FREE ELECTRONS ABOVE AN EXPONENTIAL BAND TAIL

Premises and conventions

The model is an amorphous semiconductor layer with electrons as its carriers. Its conduction-band edge lies at E_c, and a localised state at energy E has depth ε = E_c − E ≥ 0. The tail has the density of states

g(ε) = (N_t/kT_t) exp(−ε/kT_t),

so its integral over depth is N_t, with spin included. The layer is in thermal equilibrium, and its Fermi level lies at depth ε_F. A tail state is occupied with probability

f(ε) = 1/[1 + exp((ε_F − ε)/kT)].

The trapped density is n_t, the free density is n, and α = T/T_t lies between 0 and 1. The free electrons are nondegenerate (ε_F ≫ kT), with effective density of states N_c.

The temperature is 150 K. The assumed model parameters are kT_t = 35 meV, N_t = 10²⁰ cm⁻³, N_c = 10¹⁹ cm⁻³ at this temperature, and n_t = 10¹⁸ cm⁻³. They give α = 0.369.

WRONG ATTEMPT: its answer is false

(1) Integrating g f over the tail gives
n_t = N_t [πα/sin(πα)] exp(−ε_F/kT_t).

(2) Solving for the exponential gives
exp(−ε_F/kT_t) = θ, with θ = n_t sin(πα)/(πα N_t).

(3) The free density is
n = N_c exp(−ε_F/kT).

(4) The two exponentials are related by
exp(−ε_F/kT) = [exp(−ε_F/kT_t)]^α.

(5) Hence n = N_c θ^α.

Wrong answer: n = 1.67 × 10¹⁸ cm⁻³.

The symptom

Line (5) makes n grow as n_t^α, which is slower than n_t itself. Fermi statistics forbids this for any distribution of traps. Raising the Fermi level by dE_F changes the occupation of a state by f(1 − f) dE_F/kT, so

dn_t/dE_F = (1/kT) ∫ g f(1 − f) dε < n_t/kT.

Nondegenerate free electrons obey dn/dE_F = n/kT. Dividing the two relative growth rates gives

d ln n/d ln n_t > 1.

The wrong answer has the slope α = 0.369, which is below 1.

The Fermi level shows the same contradiction. Line (2) places it at a depth of 169 meV, whereas the wrong free density inserted in line (3) places it at 23.1 meV. One equilibrium system cannot have both.

The faulty line

Line (4) is at fault. Raising exp(−ε_F/kT_t) to the power α gives the exponent −ε_F T/(kT_t²), not −ε_F/kT. The required power p satisfies p/T_t = 1/T, so p = T_t/T = 1/α.

The mended derivation

Step 1. Write the trapped density with x = (ε − ε_F)/kT:

n_t = N_t α exp(−ε_F/kT_t) ∫ exp(−αx)/(1 + exp(−x)) dx,

where x runs from −ε_F/kT to ∞.

Step 2. Extend the lower limit to −∞. The added part of the integral is smaller than

∫ exp((1 − α)x) dx from −∞ to −ε_F/kT = exp[−(1 − α)ε_F/kT]/(1 − α).

The extension therefore requires (1 − α)ε_F/kT ≫ 1. At fixed α < 1 this condition is met when n_t/N_t is made small enough, because ε_F then grows without limit.

Step 3. Substitute y = exp(−x). The extended integral becomes

∫ y^(α−1)/(1 + y) dy from 0 to ∞ = π/sin(πα), for 0 < α < 1.

This gives line (1), and line (2) follows.

Step 4. Use the correct power in line (3):

n = N_c [exp(−ε_F/kT_t)]^(1/α)

n = N_c [n_t sin(πα)/(πα N_t)]^(1/α).

The slope d ln n/d ln n_t is now 1/α = 2.71, in accord with the Fermi-statistics test.

Step 5. Relate n to the total density n_tot = n + n_t. Since dn_t/n_t = α dn/n,

d ln n/d ln n_tot = (n + n_t)/(n + α n_t) > 1.

Mobile charge thus grows superlinearly with total charge at fixed temperature.

The size of the error

For the model layer, θ = 0.00790 and the mended result is

n = 2.03 × 10¹³ cm⁻³.

The wrong answer is too large by the factor

n_wrong/n = θ^(α − 1/α) = 8.24 × 10⁴.

It even exceeds the trapped density, while the mended free density is a fraction 2.03 × 10⁻⁵ of it.

The slip also distorts the response to added charge. Doubling n_t multiplies the free density by 2^(1/α) = 6.53, whereas the wrong law gives 2^α = 1.29.

Trapped density n_t is varied in the plot of the free density n, with T = 150 K, kT_t = 35 meV, N_t = 10²⁰ cm⁻³ and N_c = 10¹⁹ cm⁻³ held fixed. On the logarithmic axes the mended law rises more steeply than the line n = n_t, as Fermi statistics demands, while the wrong law rises less steeply. The gap between the two laws widens towards small n_t.

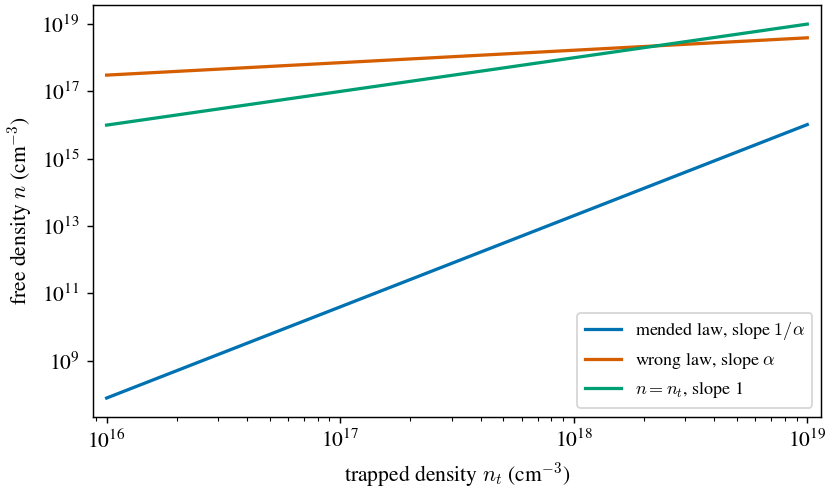

The condition of step 2 can be checked with the same numbers. The part added to the integral, divided by π/sin(πα), is below

[sin(πα)/(π(1 − α))] exp[−(1 − α)ε_F/kT] = 1.19 × 10⁻⁴.

The factor between the two answers therefore comes from the interchanged exponent, not from the extended limit.